# Biaxial modulus of cubic films with (001) and (111) texture

## Problem 1. The conditions on the film

**Lecturer:** Take a cubic crystal in linear elasticity with small strains, and count tension as positive. The indices 1, 2, 3 refer to the cube axes, and repeated indices are not summed. The $\varepsilon_{ij}$ are elastic tensor strains, so Hooke's law reads

$$\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33}),\qquad \sigma_{12}=2C_{44}\varepsilon_{12},$$

and the other components follow by cyclic permutation. Define

$$K=\frac{C_{11}+2C_{12}}{3},\qquad C'=\frac{C_{11}-C_{12}}{2},$$

and assume that $K$, $C'$ and $C_{44}$ are positive.

The film is a flat, laterally unbounded layer with unit normal $\mathbf n$. It has no body forces, and its stress and strain do not vary along the plane. The substrate imposes the same normal strain $\varepsilon$ in every in-plane direction, with no in-plane shear, and the top surface is free of traction. Show that these conditions allow at most one state of strain.

### Solution

**Student:** The top is free, but the bottom is bonded. Why should the condition at the top say anything about the interior?

**Lecturer:** Let $z$ be the coordinate along $\mathbf n$. With no variation along the plane, equilibrium reduces to $\partial(\boldsymbol\sigma\mathbf n)/\partial z=0$. The traction is zero at the top, so at every depth

$$\boldsymbol\sigma\mathbf n=\mathbf 0. \tag{1}$$

Now introduce the volume strain $\theta=\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33}$ and regroup Hooke's law:

$$\sigma_{ii}=K\theta+2C'\left(\varepsilon_{ii}-\frac{\theta}{3}\right),\qquad \sigma_{ij}=2C_{44}\varepsilon_{ij}\quad(i\ne j). \tag{2}$$

The elastic energy per volume becomes

$$w=\frac12\sum_{i,j}\sigma_{ij}\varepsilon_{ij}=\frac12K\theta^2+C'\sum_i\left(\varepsilon_{ii}-\frac{\theta}{3}\right)^2+C_{44}\sum_{i\ne j}\varepsilon_{ij}^2,$$

which is positive for every nonzero strain.

Suppose there were two solutions. Their difference has no in-plane strain and no traction on the film plane. Written in axes aligned with the film, each product of a stress component and its strain component then contains a zero factor. The difference has $w=0$, so it is zero. A trial state that meets the conditions is therefore the solution.

## Problem 2. The (001) film

**Lecturer:** Use the trial strain

$$\varepsilon_{ij}=\varepsilon\,\delta_{ij}+(\varepsilon_\perp-\varepsilon)\,n_in_j, \tag{3}$$

which equals $\varepsilon$ along every direction in the plane and $\varepsilon_\perp$ along the normal. If the resulting in-plane stress has one value $\sigma$ in all directions, define the biaxial modulus as $M=\sigma/\varepsilon$. Find $M$ for $\mathbf n=(0,0,1)$.

### Solution

**Student:** I put $\varepsilon_{11}=\varepsilon_{22}=\varepsilon$ into Hooke's law and read off $C_{11}+C_{12}$. What is left to do?

**Lecturer:** You have set $\varepsilon_\perp=0$. That gives $\sigma_{33}=2C_{12}\varepsilon$, which violates (1) unless $C_{12}=0$. Let the thickness adjust. The shear components vanish, so (1) becomes

$$\sigma_{33}=2C_{12}\varepsilon+C_{11}\varepsilon_\perp=0,\qquad \varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon. \tag{4}$$

The in-plane stresses are $\sigma_{11}=\sigma_{22}=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_\perp$, with $\sigma_{12}=0$. Inserting (4) gives

$$\boxed{M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}} \tag{5}$$

**Student:** With that subtraction, could a stretched film end up in compression?

**Lecturer:** Factor the expression:

$$M_{001}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}=\frac{18KC'}{3K+4C'}.$$

The last step uses $C_{11}=K+\frac{4}{3}C'$. Since $K$ and $C'$ are positive, so is $M_{001}$, and the stress has the sign of the strain.

## Problem 3. The (111) film

**Lecturer:** Find $\varepsilon_\perp$ and $M$ for $\mathbf n=(1,1,1)/\sqrt3$.

### Solution

**Student:** The film axes are no longer cube axes. Don't I have to rotate the whole stiffness tensor?

**Lecturer:** Equation (3) already gives the strain in cube axes. Every product $n_in_j$ equals $1/3$, so

$$\varepsilon_{ii}=\frac{2\varepsilon+\varepsilon_\perp}{3},\qquad \varepsilon_{ij}=\frac{\varepsilon_\perp-\varepsilon}{3}\quad(i\ne j).$$

Each diagonal strain equals $\theta/3$, and the term with $C'$ drops out of (2). The stress has three equal diagonal elements $a$ and six equal off-diagonal elements $b$:

$$a=K(2\varepsilon+\varepsilon_\perp),\qquad b=\frac23C_{44}(\varepsilon_\perp-\varepsilon).$$

**Student:** But (1) is three equations, and you have a single unknown.

**Lecturer:** Each row of the stress matrix sums to $a+2b$, so $\boldsymbol\sigma\mathbf n=(a+2b)\mathbf n$. The three equations coincide:

$$K(2\varepsilon+\varepsilon_\perp)+\frac{4}{3}C_{44}(\varepsilon_\perp-\varepsilon)=0.$$

Their solution is

$$\varepsilon_\perp=-\frac{6K-4C_{44}}{3K+4C_{44}}\,\varepsilon,\qquad \varepsilon_\perp-\varepsilon=-\frac{9K}{3K+4C_{44}}\,\varepsilon. \tag{6}$$

A vector $\mathbf t$ in the plane obeys $t_1+t_2+t_3=0$, and hence $\boldsymbol\sigma\mathbf t=(a-b)\mathbf t$. With $a=-2b$, the in-plane stress is

$$\sigma=-3b=\frac{18KC_{44}}{3K+4C_{44}}\,\varepsilon.$$

Restoring $K=(C_{11}+2C_{12})/3$ gives

$$\boxed{M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}} \tag{7}$$

**Student:** We imposed no shear in the plane. Why does the shear constant $C_{44}$ appear?

**Lecturer:** By (6), the strain along the body diagonal differs from the strain across it. That difference produces the off-diagonal $\varepsilon_{ij}$, which change the angles between the cube edges, and $C_{44}$ is the stiffness against that change.

## Problem 4. Isotropy in the plane

**Lecturer:** Show that turning either crystal about the film normal leaves its stress unchanged. Then decide whether the (001) film also responds isotropically when its in-plane strains are unequal.

### Solution

**Lecturer:** For both orientations we found $\boldsymbol\sigma\mathbf n=\mathbf 0$, and $\boldsymbol\sigma\mathbf t=M\varepsilon\,\mathbf t$ for every $\mathbf t$ in the plane. Together these say

$$\sigma_{ij}=M\varepsilon\,(\delta_{ij}-n_in_j). \tag{8}$$

No in-plane direction enters this tensor, so a rotation about $\mathbf n$ leaves it unchanged. Grains that share one of these normals carry the same stress at the same $\varepsilon$, whatever their azimuth.

**Student:** I don't believe that a (001) sheet is isotropic. The directions $[100]$ and $[110]$ are not related by any symmetry of the cube.

**Lecturer:** They respond differently to unequal strains. Stretch by $s$ along $[100]$ and compress by $s$ along $[010]$, with no strain along the normal. Then $\theta=0$, condition (1) holds, and (2) gives a stress $2C's$ along the stretch.

Next stretch by $s$ along $[110]$ and compress by $s$ along $[1\bar10]$. In cube axes this is $\varepsilon_{12}=s$ with zero diagonal strains, and the stress along the stretch is $2C_{44}s$. The two responses differ unless $C'=C_{44}$. The in-plane isotropy of (8) is a statement about the stress under equal in-plane strain.

## Problem 5. Which orientation is stiffer?

**Lecturer:** Derive (5) and (7) from one formula, and find the condition for $M_{111}>M_{001}$.

### Solution

**Student:** There are three independent constants. How can the ordering come down to one simple condition?

**Lecturer:** Subtract the volume part $\theta\delta_{ij}/3$ from (3). What remains is $(\varepsilon_\perp-\varepsilon)(n_in_j-\delta_{ij}/3)$. For the (001) film this tensor is diagonal, so (2) multiplies it by $2C'$. For the (111) film its diagonal is zero, so (2) multiplies it by $2C_{44}$. Each orientation thus involves a single shear modulus $G$, equal to $C'$ or $C_{44}$ respectively.

The normal and in-plane stresses are then

$$0=K\theta+\frac43G(\varepsilon_\perp-\varepsilon),\qquad \sigma=K\theta-\frac23G(\varepsilon_\perp-\varepsilon).$$

Solving gives $\varepsilon_\perp-\varepsilon=-\sigma/(2G)$ and $K\theta=2\sigma/3$. Since $3\varepsilon=\theta-(\varepsilon_\perp-\varepsilon)$,

$$\frac1M=\frac{2}{9K}+\frac{1}{6G}. \tag{9}$$

The term with $K$ is common to both orientations and cancels in the difference. With the anisotropy ratio $A=C_{44}/C'$,

$$\frac{1}{M_{001}}-\frac{1}{M_{111}}=\frac{A-1}{6C_{44}}. \tag{10}$$

The (111) film is the stiffer one for $A>1$, the (001) film is the stiffer one for $A<1$, and the moduli coincide for $A=1$.

**Student:** Then is the ratio of the moduli just $A$?

**Lecturer:** From (9), the ratio is

$$\frac{M_{111}}{M_{001}}=A\,\frac{3K+4C'}{3K+4C_{44}}.$$

For $A>1$ the fraction is below one, so the ratio lies between 1 and $A$.

## Problem 6. A film with both kinds of grain

**Lecturer:** A film of thickness $h_f$ consists of columnar grains that span its thickness. An area fraction $f$ has (111) orientation and the rest has (001) orientation. Assume that each grain is in the uniform state of an unbounded layer of its own orientation, with one common in-plane strain $\varepsilon$. Find the mean stress and the force per unit length of a cut through the film.

### Solution

**Lecturer:** By (8), the grains carry $M_{111}\varepsilon$ or $M_{001}\varepsilon$ in every in-plane direction, so no average over azimuth is needed. For columnar grains the area fraction equals the volume fraction. The mean stress $\bar\sigma$ and the mean force per length $N$ are

$$\bar\sigma=\bar M\varepsilon,\qquad \bar M=fM_{111}+(1-f)M_{001},\qquad N=\bar\sigma h_f. \tag{11}$$

**Student:** Along a line in the film the grains follow one another like springs in series. Shouldn't I average $1/M$?

**Lecturer:** That average follows from a common stress $\sigma$. The strains would then be $\sigma/M_{111}$ and $\sigma/M_{001}$, which differ when $A\ne1$. Our premise is that the substrate, bonded beneath each grain, imposes one strain on all of them.

**Student:** Then the stress jumps at a boundary between unlike grains, and the forces there don't balance.

**Lecturer:** The difference is a force $h_f(M_{111}-M_{001})\varepsilon$ per unit length of boundary. Equilibrium requires the substrate to take it up by shear in a zone around the boundary. The model takes the grains to be wide compared with $h_f$ and assigns these zones no area. That is a premise of (11).

## Problem 7. From the modulus to the curvature

**Lecturer:** Put the film on an isotropic substrate of thickness $h_s$ and biaxial modulus $M_s$, with free edges and no external load. Use linear plate theory, with deflections small compared with $h_s$. Take $h_f\ll h_s$ and treat the film as a membrane that carries the uniform mean force $N$ at the substrate's top face.

Film and substrate are free of stress at a starting temperature. Their expansion coefficients $\alpha_f$ and $\alpha_s$ and their elastic constants stay fixed over a temperature change $\Delta T$, and both remain elastic. Find the curvature $\kappa$, counted positive when the film is on the concave side.

### Solution

**Lecturer:** Measure $z$ from the substrate's midplane toward the film. The substrate's elastic in-plane strain is $e_0-\kappa z$, where $e_0$ is the midplane value, and its stress is $M_s(e_0-\kappa z)$. The net force and the net moment about the midplane vanish:

$$M_sh_se_0+N=0,\qquad -\frac{M_s\kappa h_s^3}{12}+\frac{Nh_s}{2}=0.$$

The second equation gives Stoney's relation,

$$\kappa=\frac{6N}{M_sh_s^2}=\frac{6\bar\sigma h_f}{M_sh_s^2}. \tag{12}$$

**Student:** You still need the common strain. If the two kinds of grain differ in stiffness, why shouldn't they differ in expansion?

**Lecturer:** Thermal expansion is a symmetric second-rank tensor, and cubic symmetry makes such a tensor a multiple of the identity. Both kinds of grain therefore have the same mismatch with the substrate,

$$\varepsilon_m=(\alpha_s-\alpha_f)\,\Delta T.$$

**Student:** But the substrate gives way, so the film doesn't receive the whole mismatch.

**Lecturer:** The elastic strain of the top face is $e_0-\kappa h_s/2=-4N/(M_sh_s)$. Adding it to $\varepsilon_m$ and using $N=\bar Mh_f\varepsilon$ gives

$$\varepsilon=\frac{\varepsilon_m}{1+\eta},\qquad \eta=\frac{4\bar Mh_f}{M_sh_s}.$$

We add the premise $\eta\ll1$ and set $\varepsilon=\varepsilon_m$. Then

$$\kappa=\frac{6h_f}{M_sh_s^2}\left[fM_{111}+(1-f)M_{001}\right](\alpha_s-\alpha_f)\,\Delta T. \tag{13}$$

## Problem 8. A gold film with mixed texture

**Lecturer:** Give the grains the constants of bulk gold. The compiled room-temperature values (Blaschke) are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. The compiled expansion coefficient (Kaye and Laby Online, NPL) is $\alpha_f=$ 14.2 ppm/K.

The film is 500 nm thick and has $f=$ 0.7. It lies on a model substrate 0.3 mm thick, with the assumed parameters $M_s=$ 180 GPa and $\alpha_s=$ 3 ppm/K. The pair is free of stress at 313 K and is cooled to 293 K, under the premises of Problems 6 and 7.

(a) Find the two biaxial moduli and their mean.

(b) Find the stresses and the curvature.

(c) Suppose a second film, differing from the first in $f$ alone, gives a curvature of 0.0055 m$^{-1}$. Find its (111) fraction.

### Solution

**Lecturer:** For (a), the constants give $K=$ 172.8 GPa, $C'=$ 14.73 GPa and $A=$ 2.85. Since $A>1$, equation (10) makes the (111) grains the stiffer ones. Equations (4) to (7) give:

| Orientation | Shear modulus $G$ (GPa) | $\varepsilon_\perp/\varepsilon$ | $M$ (GPa) |
|---|---|---|---|
| (001) | 14.7 | −1.69 | 79.4 |
| (111) | 42.0 | −1.27 | 190.3 |

The ratio $M_{111}/M_{001}$ is 2.40, and (11) gives $\bar M=$ 157.0 GPa.

**Student:** Your $M_{001}$ is less than half of $C_{11}$. Where did the stiffness go?

**Lecturer:** The free surface lets the film change shape by thinning, and for a (001) grain the stiffness against that change is $C'$. In gold $C'$ is less than a tenth of $K$. The shear term of (9) supplies 89.8 percent of $1/M_{001}$.

Equation (9) puts both orientations on one curve of $M$ against $G$, plotted here at gold's $K=$ 172.8 GPa together with the line $M=6G$ that the shear term alone would give. The (001) grains, at $G=C'=$ 14.7 GPa, lie close to that line. The (111) grains, at $G=C_{44}=$ 42.0 GPa, fall further below it because the term with $K$ matters more there, so the ratio of the moduli is only 2.40 although $A=$ 2.85.

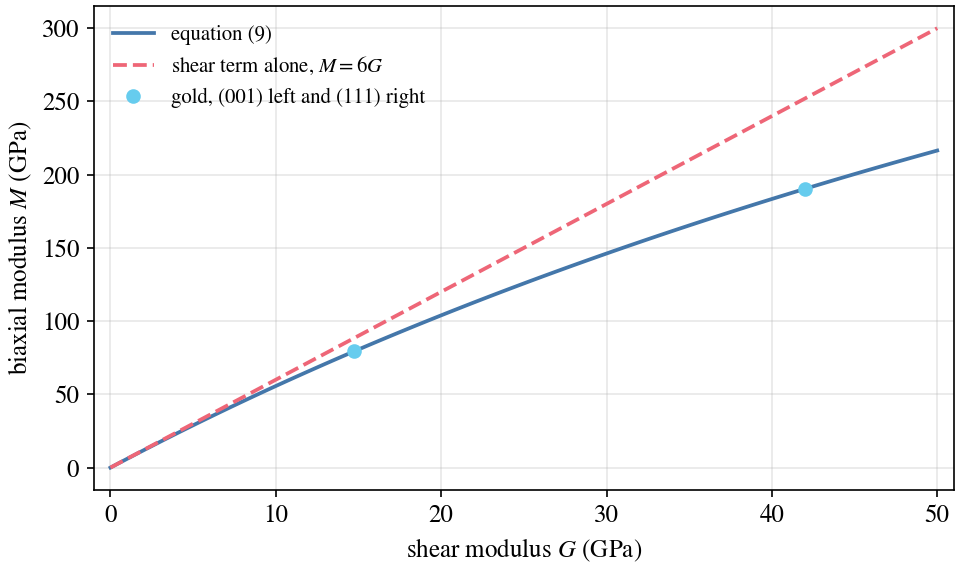

For (b), $\Delta T$ and $\alpha_s-\alpha_f$ are both negative, so the strain is tensile: $\varepsilon=$ 2.24 × 10⁻⁴. The parameter $\eta$ is 0.0058, so setting $\varepsilon=\varepsilon_m$ changes the strain by less than one percent.

In this model the (111) grains carry 42.6 MPa and the (001) grains carry 17.8 MPa. The mean stress is 35.2 MPa. Equation (13) gives $\kappa=$ 0.00651 m$^{-1}$, a radius of 154 m with the gold on the concave side.

**Student:** So the stress that I would deduce from the curvature is carried by neither kind of grain.

**Lecturer:** Equation (12) returns the mean. The grain stresses follow from it as $\bar\sigma M_{111}/\bar M$ and $\bar\sigma M_{001}/\bar M$.

For (c), equation (12) turns the reading into $\bar\sigma=$ 29.7 MPa. Dividing by the thermal strain gives $\bar M=$ 132.6 GPa. Inverting (11),

$$f=\frac{\bar M-M_{001}}{M_{111}-M_{001}},$$

which gives a (111) fraction of 0.48.

**Student:** Couldn't a pure (111) film at a smaller strain bend the substrate just as much?

**Lecturer:** It would, at a strain of 1.56 × 10⁻⁴. The curvature fixes the product $\bar M\varepsilon$, so the inference of $f$ rests on the known stress-free temperature and on the elastic response. Under those premises the curvature of this model is linear in $f$, rising from 0.00329 m$^{-1}$ for pure (001) gold to 0.00789 m$^{-1}$ for pure (111) gold. These end values stand in the ratio $M_{111}/M_{001}=$ 2.40.